Is a second spare column worth its area?

An FPGA has base area A without spares, and each spare logic column adds an area s equal to 2 percent of A. The present design has one spare. A test of 5000 chips, with counts made up for this exercise and given as whole chips, found:

no fault: 3847 chips
exactly one fault, repaired: 889 chips
two or more faults, rejected without further counting: the rest

Infer the fault statistics, then decide whether a second spare raises the number of good chips per wafer.

1. The model

Each fault uses up one spare, and a chip with R spares is good exactly when it has at most R faults. The fault-count probabilities p_j do not depend on R. The number of chips on a wafer is inversely proportional to chip area. Chips are statistically independent, and their fault counts follow a negative binomial law with α > 0 and 0 < u < 1:

p_j = Γ(α + j) / [j! Γ(α)] · (1 − u)^α · u^j

The mean number of faults is λ = αu/(1 − u). Neither α nor u is known yet.

2. When does a spare pay?

Pause: a spare rescues some chips but enlarges all of them. Which two ratios must compete?

Let Y = p₀ + … + p_R. Good chips per wafer are proportional to Y/(A + Rs). One more spare changes this quantity by

(Y + p_(R+1))/(A + (R+1)s) − Y/(A + Rs)
= Y/(A + (R+1)s) · [p_(R+1)/Y − s/(A + Rs)].

The factor in front is positive, so the spare pays exactly when p_(R+1)/Y > s/(A + Rs). For the second spare, R = 1, and the test is q > t, with q = p₂/(p₀ + p₁) and t = s/(A + s).

The tester did not count p₂. The model must supply it.

3. Inverting the data

The observed fractions estimate p₀ = 0.7694 and p₁ = 0.1778. Form

r = p₁/p₀ = αu
L = −ln p₀ = −α ln(1 − u).

Pause: which combination of r and L removes α?

Their quotient does:

ρ = L/r = g(u), where g(u) = −ln(1 − u)/u = 1 + u/2 + u²/3 + …

All coefficients are positive, so g rises steadily from 1 as u → 0 to infinity as u → 1. Any ρ > 1 therefore gives one u. Here ρ = 1.134, and the root is u = 0.227. Then

α = r/u = 1.02
λ = r/(1 − u) = 0.299.

The law also gives p₂/p₁ = (α + 1)u/2 = (r + u)/2. Hence

q = r(r + u)/[2(1 + r)] = 0.0430, against t = 0.0196.

The estimate favours the second spare. Can sampling error overturn it?

4. Carrying the errors through

Pause: if ρ is off by 1 percent, is u off by less or more than 1 percent?

Differentiate ρ = g(u) to get δu = δρ/g′, with g′ = [1/(1 − u) − ρ]/u. The relative error of ρ is thus multiplied by ρ/(u g′) = 7.11. It grows.

The errors of p₀ and p₁ are correlated, because a chip in one class cannot be in the other. For any inferred quantity F, write D₀F = p₀ ∂F/∂p₀ and D₁F = p₁ ∂F/∂p₁. To first order, each chip contributes D₀F/p₀ if it has no fault, D₁F/p₁ if it has one, and 0 otherwise. The variance of this contribution, divided by the number N of chips, is

σ_F² = [(D₀F)²/p₀ + (D₁F)²/p₁ − (D₀F + D₁F)²]/N.

Now follow the chain. From the definitions, D₀r = −r, D₁r = r, D₀L = −1 and D₁L = 0. Therefore

D₀u = (L − 1)/(r g′)
D₁u = −L/(r g′).

For k = 0 and 1,

D_kα = α[D_k r/r − D_k u/u]
D_kλ = λ[D_k r/r + D_k u/(1 − u)]
D_k q = (r² + 2r + u)/[2(1 + r)²] · D_k r + r/[2(1 + r)] · D_k u.

Inserting the data gives these standard errors:

α = 1.02 ± 0.15
λ = 0.299 ± 0.0092
q = 0.0430 ± 0.0020

Pause: which is known better in relative terms, α or λ?

The mean λ is: its relative error is 3.1 percent, against 14 percent for α.

5. The decision

The margin q − t equals 11.7 standard errors of q, so within this model sampling error leaves the decision in place: add the second spare. From the identity in step 2, the relative gain in good chips per wafer is

(q − t)/(1 + t) = 2.30 percent, with standard error σ_q/(1 + t) = 0.20 percentage points.

The relative gain from the second spare, (q − t)/(1 + t), is plotted against the column area s/A, with the fault counts of the test held fixed; the outer curves shift q by two standard errors either way. The gain falls as the column grows and reaches zero at s/A = q/(1 − q) = 4.49 percent for the estimated q. At the present 2 percent, all three curves lie above break-even.

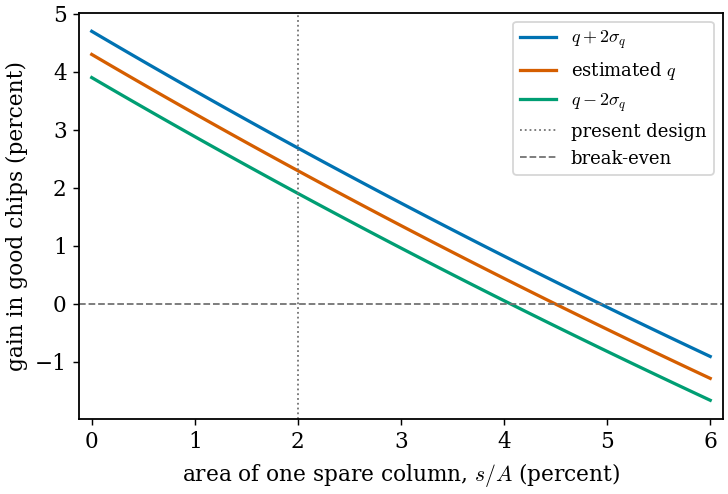

